# An ion changes shape

A Nd³⁺ ion sits among six negative point charges, a model environment. Its three 4f electrons begin as a spherical cloud ($\lambda=0$) and are deformed step by step into the true shape of one state ($\lambda=1$). $M$ is the projection of the ion's total angular momentum, $J=9/2$, on $z$. The energies come from density-functional theory in the local-density approximation (LDA), to second order in the deformation, while the other electrons adjust.

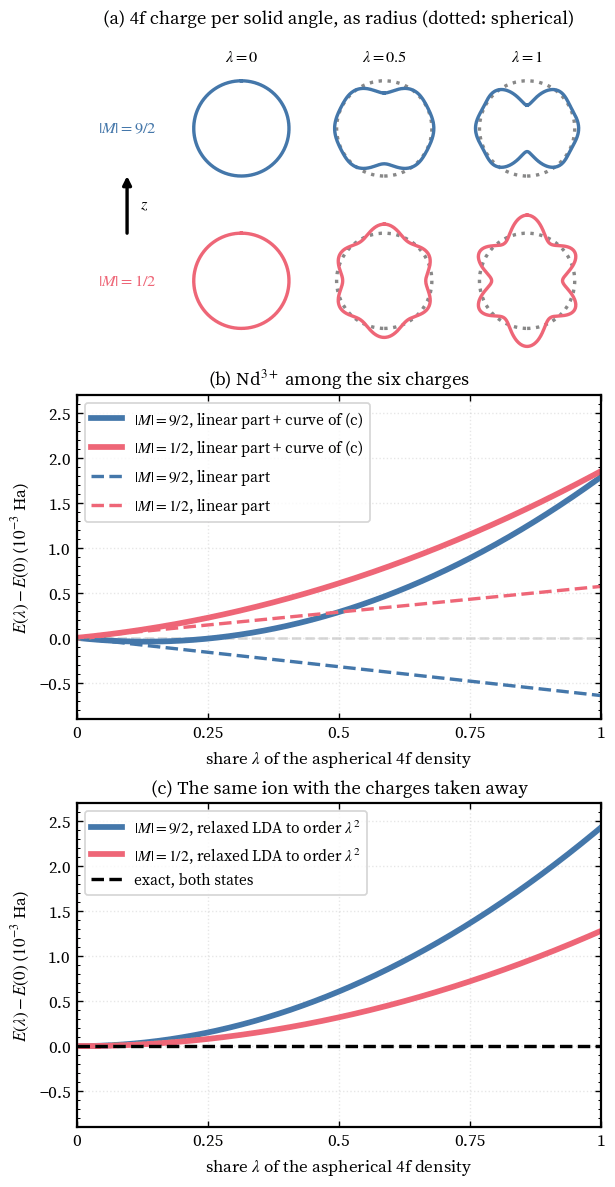

## Exercise

1. Follow the ion to $\lambda=1$ along each solid curve in (b). Which state ends lower, and by roughly how much?
2. Use (c) to find how far apart the surroundings alone place the two states.
3. Halve all six charges. Which state do the LDA energies now put lower at $\lambda=1$, and is that right? Take the linear part as proportional to the charges.

## Solution

**1.** Blue ends lower, but by less than $0.1\times10^{-3}$ Ha: the two curves have almost met.

**2.** In (c) there are no surroundings. A free ion has no preferred direction, so all $M$ states of the level must have equal energy, as the black line shows. The rise of the coloured curves is therefore an LDA error: each cloud pays for its own shape. Subtract it at $\lambda=1$. For blue, in $10^{-3}$ Ha,

$$1.8-2.4=-0.6.$$

The same subtraction for salmon gives about $+0.6$. These are the right-hand ends of the dashed lines, and the splitting is about $1.2\times10^{-3}$ Ha. The error had hidden nearly all of it.

**3.** The dashed ends shrink to $\mp0.3$, but (c) stays as it is, because it never contained the charges:

$$\text{blue: }-0.3+2.4=2.1,\qquad \text{salmon: }0.3+1.3=1.6.$$

LDA now puts salmon lower by about $0.5\times10^{-3}$ Ha. That is wrong: the halved surroundings still favour blue, by about $0.6\times10^{-3}$ Ha. The weaker the environment, the more the ion's apparent preference reflects its own cloud. The slope at $\lambda=0$, where the cloud is still round, is free of this error.